\section*{Vibration--rotation and centrifugal correction factors}

\paragraph{What the factors correct.}
The internal partition function $q$ of a molecule in an ideal gas is to be written as $q_{\mathrm{RRHO}}$, that of a rigid rotor with harmonic oscillators, times correction factors. Put $\beta=1/kT$. All spectroscopic constants are energies, so a constant given as a wavenumber is multiplied by $hc$. Angular momenta are in units of $\hbar$, and energies are counted from the lowest vibration--rotation level. The premises are these.
\begin{enumerate}
\item The molecule is in one nondegenerate electronic state. Vibrational mode $i$ has the quantum $\varepsilon_i$ and the degeneracy $d_i$, and holds $v_i=0,1,2,\dots$ quanta. The vibrational energy is $\sum_i\varepsilon_iv_i$, without anharmonic terms.
\item The rotational constants are linear in the $v_i$. The centrifugal energy $H_D$ is quartic in the angular momentum and independent of the $v_i$. There are no Coriolis, $\ell$-doubling or resonance terms.
\item The rotational constants are much smaller than $kT$, so that rotation is treated classically. No such condition is placed on the $\varepsilon_i$.
\item Nuclear spin and the exchange of identical nuclei contribute one factor, the spin weight divided by the symmetry number, common to all vibrational states. It cancels from $q/q_{\mathrm{RRHO}}$ and is omitted.
\item The couplings of premise 2 change the energies of the thermally populated states by much less than $kT$, and are kept to first order.
\end{enumerate}

\paragraph{Which constants belong to the reference.}
For a nonlinear molecule with principal axes $a,b,c$, premise 2 reads
\begin{equation}\label{eq:Av}
A_v=A-\sum_i\alpha_i^Av_i,\quad
B_v=B-\sum_i\alpha_i^Bv_i,\quad
C_v=C-\sum_i\alpha_i^Cv_i .
\end{equation}
Thus $A,B,C$ are the constants of the vibrational ground state, and a positive $\alpha$ lowers a constant when the mode is excited. The energy is $H_0+V$, with
\begin{align}
H_0&=\sum_i\varepsilon_iv_i+AJ_a^2+BJ_b^2+CJ_c^2,\label{eq:H0}\\
V&=-\sum_iv_i\left(\alpha_i^AJ_a^2+\alpha_i^BJ_b^2+\alpha_i^CJ_c^2\right)+H_D .\label{eq:V}
\end{align}
By definition $q_{\mathrm{RRHO}}$ is the partition function of $H_0$.

\paragraph{Why a cut is needed before expanding.}
A negative quartic term makes the energy fall without bound at large angular momentum, and the sum over all states then diverges. The model therefore keeps rotational states up to a cut, at which the rigid-rotor energy is $x_ckT$ with $x_c\gg1$. By premise 3, $H_0$ and $V$ are ordinary functions of the $v_i$ and of the components of $\mathbf J$, so the Boltzmann factor splits into $e^{-\beta H_0}e^{-\beta V}$. Division by $q_{\mathrm{RRHO}}$ turns the sum into an average with the weight $e^{-\beta H_0}$, written $\langle\cdots\rangle$:
\begin{equation}\label{eq:expand}
\frac{q}{q_{\mathrm{RRHO}}}=\left\langle e^{-\beta V}\right\rangle
=1-\beta\langle V\rangle+\tfrac12\beta^2\langle V^2\rangle-\cdots .
\end{equation}
Each coefficient is a polynomial averaged with a decaying exponential, and has a finite limit as $x_c\to\infty$. The expansion is made first and this limit is then taken term by term. Since $H_0$ is a sum of vibrational and rotational parts, the $v_i$ and $\mathbf J$ are statistically independent in these averages.

\paragraph{Where the degeneracy enters.}
A mode of degeneracy $d_i$ consists of $d_i$ oscillators with the same quantum. With $u_i=\beta\varepsilon_i$, its partition function is a product of $d_i$ geometric series,
\begin{equation}\label{eq:z}
z_i=\sum_{v=0}^{\infty}\binom{v+d_i-1}{v}e^{-u_iv}=\left(1-e^{-u_i}\right)^{-d_i}.
\end{equation}
Each derivative with respect to $-u_i$ brings down a factor $v$. The mean $n_i$ and the variance $w_i$ of $v_i$ are therefore
\begin{equation}\label{eq:n}
n_i=-\frac{\partial\ln z_i}{\partial u_i}=\frac{d_i}{e^{u_i}-1},\qquad
w_i=\frac{\partial^2\ln z_i}{\partial u_i^2}=n_i\left(1+\frac{n_i}{d_i}\right).
\end{equation}
The degeneracy is contained in $n_i$, so a degenerate mode appears once in every sum over $i$.

\paragraph{Why the rotational averages are Gaussian.}
The classical count of rotational states is $d\phi\,d\theta\,d\chi\,dp_\phi\,dp_\theta\,dp_\chi/h^3$, with Euler angles $\phi,\theta,\chi$. Each conjugate momentum is the projection of the angular momentum on the axis about which its angle turns:
\begin{equation}
\begin{aligned}
p_\phi/\hbar&=J_a\cos\theta-J_b\sin\theta\cos\chi+J_c\sin\theta\sin\chi,\\
p_\theta/\hbar&=J_b\sin\chi+J_c\cos\chi,\qquad p_\chi/\hbar=J_a .
\end{aligned}
\end{equation}
The Jacobian of this linear map has the magnitude $\hbar^3\sin\theta$. The energy does not depend on the angles, which integrate to $8\pi^2$, and the measure becomes $8\pi^2\hbar^3\,d^3J/h^3=d^3J/\pi$. Three Gaussian integrals give
\begin{equation}\label{eq:qrot}
q_{\mathrm{rot}}=\frac1\pi\int e^{-\beta(AJ_a^2+BJ_b^2+CJ_c^2)}\,d^3J
=\sqrt{\frac{\pi(kT)^3}{ABC}} .
\end{equation}
The weight factorises, so the three components are independent. Differentiating $\int e^{-\beta AJ_a^2}dJ_a=(\pi/\beta A)^{1/2}$ once and twice with respect to $\beta A$ yields
\begin{equation}\label{eq:mom}
\langle J_a^2\rangle=\frac12\frac{kT}{A},\qquad
\langle J_a^4\rangle=\frac{3(kT)^2}{4A^2},
\end{equation}
and likewise for $b$ and $c$ with $B$ and $C$.

\paragraph{Where the one-half comes from.}
Insert the first part of \eqref{eq:V} into the linear term of \eqref{eq:expand}. Independence gives $\langle v_iJ_a^2\rangle=\tfrac12n_ikT/A$, and the factor $kT$ cancels against $\beta$. The contribution to $q/q_{\mathrm{RRHO}}$ is
\begin{equation}\label{eq:a}
\bar s=\sum_ia_in_i,\qquad
a_i=\frac12\left(\frac{\alpha_i^A}{A}+\frac{\alpha_i^B}{B}+\frac{\alpha_i^C}{C}\right).
\end{equation}
The one-half is the equipartition energy $kT/2$ of each axis, in units of $kT$. The same result follows from \eqref{eq:qrot}: the rotational partition function of a vibrational state is proportional to $(A_vB_vC_v)^{-1/2}$, which to first order is $(ABC)^{-1/2}(1+\sum_ia_iv_i)$. A positive $\alpha$ packs the rotational levels more closely and raises $q$. For a symmetric top, with $C=B$ and $\alpha_i^C=\alpha_i^B$, the coefficient is $a_i=\tfrac12\alpha_i^A/A+\alpha_i^B/B$; for a spherical top it is $3\alpha_i/2B$.

\paragraph{The centrifugal term of a symmetric top.}
Let $a$ be the figure axis, whether $A$ is larger or smaller than $B$, and write $K=J_a$. The signs of the distortion constants are fixed by
\begin{equation}
H_D=-D_J(\mathbf J^2)^2-D_{JK}\,\mathbf J^{2}K^{2}-D_KK^4 ,
\end{equation}
where $\mathbf J^2$ is the classical counterpart of $J(J+1)$. The average of $\mathbf J^{2}K^{2}$ does not factorise, because $\mathbf J^2$ contains $K^2$. The quantity independent of $K$ is $P=J_b^2+J_c^2=\mathbf J^2-K^2$. From \eqref{eq:mom},
\begin{equation}
\langle P\rangle=\frac{kT}{B},\qquad
\langle P^2\rangle=\left(\frac34+\frac12+\frac34\right)\frac{(kT)^2}{B^2}=\frac{2(kT)^2}{B^2}.
\end{equation}
Substituting $\mathbf J^2=P+K^2$ gives the three averages that are needed:
\begin{align}
\langle K^4\rangle&=(kT)^2\,\frac{3}{4A^2},\\
\langle\mathbf J^{2}K^{2}\rangle&=\langle P\rangle\langle K^2\rangle+\langle K^4\rangle
=(kT)^2\left(\frac1{2AB}+\frac3{4A^2}\right),\\
\langle(\mathbf J^2)^2\rangle&=\langle P^2\rangle+2\langle P\rangle\langle K^2\rangle+\langle K^4\rangle
=(kT)^2\left(\frac2{B^2}+\frac1{AB}+\frac3{4A^2}\right).
\end{align}
All three are proportional to $T^2$, so $-\beta\langle H_D\rangle$ is proportional to $T$. It defines a temperature-independent coefficient $\rho$ through $\rho T=-\beta\langle H_D\rangle$:
\begin{equation}\label{eq:sym}
\rho T=kT\left[D_J\left(\frac2{B^2}+\frac1{AB}+\frac3{4A^2}\right)
+D_{JK}\left(\frac1{2AB}+\frac3{4A^2}\right)+\frac{3D_K}{4A^2}\right].
\end{equation}

\paragraph{Spherical and asymmetric tops.}
For a spherical top with $H_D=-D(\mathbf J^2)^2$, set $A=B$, $D_J=D$ and $D_{JK}=D_K=0$ in \eqref{eq:sym}. Since $2+1+3/4=15/4$,
\begin{equation}\label{eq:sph}
\rho T=\frac{15DkT}{4B^2}.
\end{equation}
An added term of cubic symmetry, proportional to $J_a^4+J_b^4+J_c^4-\tfrac35(\mathbf J^2)^2$, leaves this result unchanged: its average is $(kT/B)^2$ times $3\cdot\tfrac34-\tfrac35\cdot\tfrac{15}4=0$.

For an asymmetric top write $H_D=-\sum_{f,g}t_{fg}J_f^2J_g^2$, where $f$ and $g$ each run over $a,b,c$ and $t_{fg}=t_{gf}$. With $(B_a,B_b,B_c)=(A,B,C)$, the moments \eqref{eq:mom} give
\begin{equation}\label{eq:asym}
\rho T=\frac{kT}{4}\left[3\sum_f\frac{t_{ff}}{B_f^2}+\sum_{f\ne g}\frac{t_{fg}}{B_fB_g}\right],
\end{equation}
in which each unequal pair is counted in both orders.

\paragraph{Why the linear molecule needs its own count.}
The limit $A\to\infty$ violates premise 3, so the linear case is derived from its levels. An excited bending mode carries an angular momentum $\ell$ about the axis. With $v$ quanta in one doubly degenerate bend, $\ell=-v,-v+2,\dots,v$; these are the $v+1$ states already counted in \eqref{eq:z}. The rotational energy is taken as
\begin{equation}
B_vX-DX^2,\qquad X=J(J+1)-\ell^2,\qquad B_v=B-\sum_i\alpha_iv_i ,
\end{equation}
with $J=|\ell|,|\ell|+1,\dots$ and the weight $2(J+\tfrac12)$.

The missing levels with $J<|\ell|$ do not reduce the classical count. To see this, let $W(X)$ be the rotational Boltzmann factor, expanded as in \eqref{eq:expand}, and put $y=J+\tfrac12$. Then $X=y^2-\tfrac14-\ell^2$ and $2y\,dy=dX$. The sum over $J$ is the midpoint rule for the integral of $2yW$ from $y=|\ell|$, and at that limit $X=-\tfrac14$ for every $\ell$. The Euler--Maclaurin formula for the midpoint rule adds the derivative of $2yW$ at the lower limit, divided by $4!$. The strip from $X=-\tfrac14$ to $0$ thus supplies $W(0)/4$, and the derivative supplies $W(0)/12$, apart from terms containing derivatives of $W$. Since $W(0)=1$,
\begin{equation}\label{eq:EM}
\sum_{J\ge|\ell|}2\left(J+\tfrac12\right)W=\int_0^\infty W\,dX+\frac13+O\!\left(\beta B(1+\ell^2)\right).
\end{equation}
For the rigid rotor the integral is $kT/B$. The constant $1/3$ occurs in both $q$ and $q_{\mathrm{RRHO}}$, so it divides a relative correction to their ratio by $1+\beta B/3$; under premise 3 this divisor is replaced by $1$.

The measure is therefore $dX$ in every vibrational state. The variable $x=\beta BX$ has the weight $e^{-x}$ and the moments $\langle x^m\rangle=m!$, and the perturbation is
\begin{equation}\label{eq:Vlin}
-\beta V=sx+\delta x^2,\qquad s=\sum_ia_iv_i,\qquad
a_i=\frac{\alpha_i}{B},\qquad\delta=\frac{DkT}{B^2}.
\end{equation}
With these moments, its two parts average to
\begin{equation}\label{eq:lin}
\bar s=\sum_i\frac{n_i\alpha_i}{B},\qquad \rho T=2\delta=\frac{2DkT}{B^2}.
\end{equation}
This $a_i$ is that of \eqref{eq:a} with the $A$ term absent and the two remaining terms equal.

\paragraph{The result.}
The linear term of \eqref{eq:expand} gives $1+\bar s+\rho T$. This differs from the product $(1+\bar s)(1+\rho T)$ by a term of second order, so under premises 1 to 5
\begin{equation}\label{eq:result}
\frac{q}{q_{\mathrm{RRHO}}}=
\left[1+\frac12\sum_in_i\left(\frac{\alpha_i^A}{A}+\frac{\alpha_i^B}{B}+\frac{\alpha_i^C}{C}\right)\right](1+\rho T).
\end{equation}
Here $n_i$ is given by \eqref{eq:n}, and $\rho T$ by \eqref{eq:sym}, \eqref{eq:sph} or \eqref{eq:asym}. For a linear molecule the square bracket is $1+\sum_in_i\alpha_i/B$ and $\rho T=2DkT/B^2$. A mode with $u_i\gg1$ has $n_i\simeq d_ie^{-u_i}$ and drops out of the bracket. A mode with $u_i\ll1$ has $n_i\simeq d_ikT/\varepsilon_i$ and contributes in proportion to $T$, as the centrifugal term does.

\paragraph{If the reference uses equilibrium constants.}
The equilibrium constant $B_e$ is defined by $B_v=B_e-\sum_i\alpha_i^B(v_i+d_i/2)$. Comparison with \eqref{eq:Av} gives $B_e=B+\sum_i\alpha_i^Bd_i/2$, and similarly for the other axes. To first order, a reference built on these constants is smaller than $q_{\mathrm{RRHO}}$ by the factor $1+\sum_ia_id_i/2$. The correction then has to be taken with
\begin{equation}\label{eq:coth}
n_i\ \longrightarrow\ n_i+\frac{d_i}{2}=\frac{d_i}{2}\coth\frac{u_i}{2}.
\end{equation}
Using this replacement together with ground-state constants would count the zero-point contribution twice.

\paragraph{What the product form leaves out.}
For the linear molecule the next term of \eqref{eq:expand} follows from \eqref{eq:Vlin} with the moments $\langle x^m\rangle=m!$:
\begin{equation}
\tfrac12\left\langle(sx+\delta x^2)^2\right\rangle=\langle s^2\rangle+6\bar s\delta+12\delta^2 .
\end{equation}
The modes are independent, so $\langle s^2\rangle=\bar s^2+\sum_ia_i^2w_i$. The product \eqref{eq:result} contains the cross term $2\bar s\delta$ in place of $6\bar s\delta$, and none of the squares. Through second order it falls short by
\begin{equation}\label{eq:Delta}
\Delta_2=\langle s^2\rangle+4\bar s\delta+12\delta^2
=(\bar s+2\delta)^2+\sum_ia_i^2w_i+8\delta^2 .
\end{equation}
This is a sum of squares. It remains positive when $\bar s$ and $\rho T$ cancel each other, so a small net correction need not have a small relative error.

\paragraph{A check without expansion.}
The terms of \eqref{eq:expand} in $\delta$ alone are $\delta^r\langle x^{2r}\rangle/r!=(2r)!\,\delta^r/r!$. Successive terms have the ratio $2(2r+1)\delta$, which grows without bound, so the series obtained by removing the cut diverges for every $\delta\ne0$. With the cut retained, the linear case reduces to one finite integral. At fixed $x$, the term $sx$ in \eqref{eq:Vlin} replaces $u_i$ by $u_i-a_ix$ in \eqref{eq:z}. Summing over the vibrations first gives
\begin{equation}\label{eq:int}
\frac{q}{q_{\mathrm{RRHO}}}=\frac1{1-e^{-x_c}}\int_0^{x_c}e^{-x+\delta x^2}
\prod_i\left(\frac{1-e^{-u_i}}{1-e^{-u_i+a_ix}}\right)^{d_i}dx .
\end{equation}
The geometric series converge if $a_ix_c<u_i$ for every mode. The rotational energy of the vibrational ground state rises all the way to the cut if $2\delta x_c<1$.

\paragraph{What follows for the thermodynamic functions.}
To first order, $\Lambda=\ln(q/q_{\mathrm{RRHO}})=\bar s+\rho T$. It does not depend on the volume, so the equation of state is unchanged, and the corrections to the molar energy and enthalpy are equal. They follow from $\Delta G=-RT\Lambda$ and $\Delta H=RT^2\,d\Lambda/dT$, with $\Delta C_p=d\Delta H/dT$. Equation \eqref{eq:n} gives $T\,dn_i/dT=u_iw_i$ and $dw_i/dn_i=1+2n_i/d_i$, and $Tu_i$ is constant. Hence
\begin{equation}\label{eq:thermo}
\begin{aligned}
\Delta G&=-RT\Big(\sum_ia_in_i+\rho T\Big),\\
\Delta H&=RT\Big(\sum_ia_iu_iw_i+\rho T\Big),\\
\Delta C_p&=R\Big[\sum_ia_iu_i^2w_i\Big(1+\frac{2n_i}{d_i}\Big)+2\rho T\Big],
\end{aligned}
\end{equation}
and $\Delta S=(\Delta H-\Delta G)/T$.

\paragraph{The sign and size of $D$ for a symmetric linear triatomic.}
By symmetry the moment of inertia $I$ has no term linear in the bending or antisymmetric stretching coordinate, so to lowest order rotation displaces the symmetric stretch, mode 1. Let both bonds lengthen by the fraction $\xi$. The moment of inertia becomes $I(1+\xi)^2$, and the kinetic energy of this motion is $I\dot\xi^2/2$. Its harmonic potential is therefore $I\omega_1^2\xi^2/2=\varepsilon_1^2\xi^2/4B$, where $\varepsilon_1=\hbar\omega_1$ and $B=\hbar^2/2I$; the difference between $B$ and $B_e$ would enter $q$ here at second order. With the rotational energy expanded to first order in $\xi$,
\begin{equation}
E(\xi)=BX(1-2\xi)+\frac{\varepsilon_1^2\xi^2}{4B}.
\end{equation}
The minimum lies at $\xi=4B^2X/\varepsilon_1^2$, where $E=BX-4B^3X^2/\varepsilon_1^2$. Thus
\begin{equation}\label{eq:D}
D=\frac{4B^3}{\varepsilon_1^2},\qquad
\rho T=\frac{8BkT}{\varepsilon_1^2}=\frac{4kT}{I\omega_1^2}.
\end{equation}
The centrifugal correction is positive, and the last form shows that it contains no $\hbar$.

\paragraph{Illustration: a model triatomic at 2000 K.}
Take a symmetric linear O--C--O model with the assumed constant $B/hc=0.39$ cm$^{-1}$ and the assumed values of $\varepsilon_i$ and $\alpha_i$ in the table. All results below belong to this model. At 2000 K, $kT/hc=1390$ cm$^{-1}$ and $kT/B=3564$, so premise 3 is met. The last three columns follow from \eqref{eq:n} and \eqref{eq:Vlin}.

\begin{center}
\begin{tabular}{lcccccc}
\hline
mode & $d_i$ & $\varepsilon_i/hc$ (cm$^{-1}$) & $\alpha_i/hc$ (cm$^{-1}$) & $u_i$ & $n_i$ & $a_in_i$\\
\hline
symmetric stretch & $1$ & $1300$ & $0.0012$ & $0.935$ & $0.646$ & $0.001988$\\
bend & $2$ & $670$ & $-0.0007$ & $0.482$ & $3.23$ & $-0.005797$\\
antisymmetric stretch & $1$ & $2350$ & $0.003$ & $1.69$ & $0.226$ & $0.001739$\\
\hline
\end{tabular}
\end{center}

The bend, with its negative $\alpha_i$ and the largest occupation, outweighs the two stretches together, and $\bar s=-0.002069$. Equation \eqref{eq:D} gives $D/hc=1.40 \times 10^{-7}$ cm$^{-1}$ and $\rho T=0.002566$. The linear form of \eqref{eq:result} is then
\begin{equation}
\frac{q}{q_{\mathrm{RRHO}}}=0.997931\times1.002566=1.000492.
\end{equation}
The two factors act in opposite directions, and the net correction is less than a third of either one in magnitude. Applying one factor without the other would leave a larger error than applying neither. The zero-point term of \eqref{eq:coth}, $\tfrac12\sum_ia_id_i=0.00359$, exceeds each of the two corrections in magnitude, so the choice between $B$ and $B_e$ has to match the formula used.

For the check, assume a cut at $x_c=30$, which satisfies both conditions stated after \eqref{eq:int}. Numerical integration gives $q/q_{\mathrm{RRHO}}=1.000560$, and moving the cut to $40$ changes this by less than $1 \times 10^{-9}$. The integral exceeds the product by 67.8 parts per million, of which the second-order term \eqref{eq:Delta} accounts for 67.1 parts per million. Because of the cancellation, this difference amounts to 12 percent of the net correction.

The net correction $q/q_{\mathrm{RRHO}}-1$ from the product \eqref{eq:result} is compared with that from the integral \eqref{eq:int} as a function of temperature, beside the separate terms $\bar s$ and $\rho T$, with the model constants and the cut $x_c=30$ held fixed. The centrifugal term rises linearly while $\bar s$ is negative and levels off, so the two nearly cancel over a wide range and the net correction changes sign twice. The integral lies slightly above the product, by a gap that widens with temperature, as the second-order term \eqref{eq:Delta} predicts.

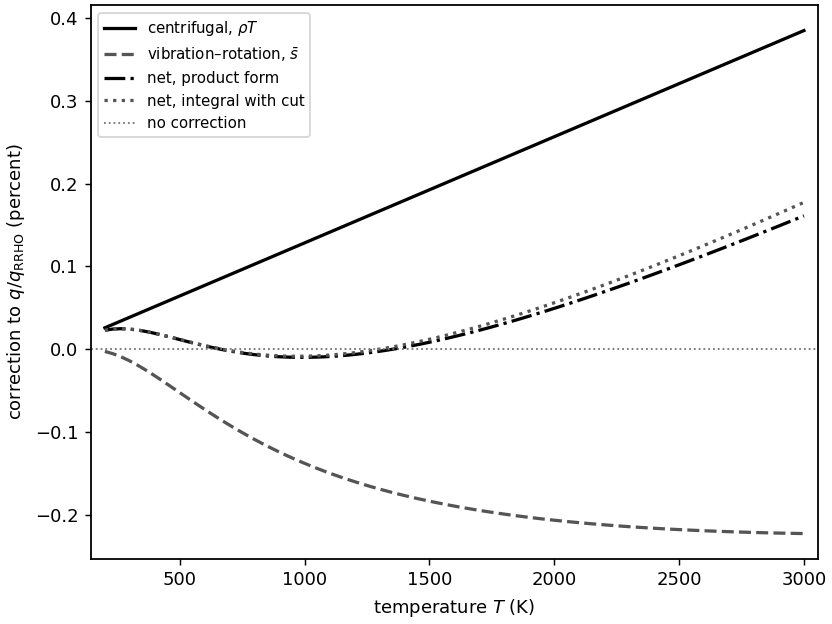

The first-order corrections \eqref{eq:thermo} for the model are $\Delta G=-8.3$ J mol$^{-1}$, $\Delta H=32$ J mol$^{-1}$, $\Delta S=0.020$ J mol$^{-1}$ K$^{-1}$ and $\Delta C_p=0.047$ J mol$^{-1}$ K$^{-1}$.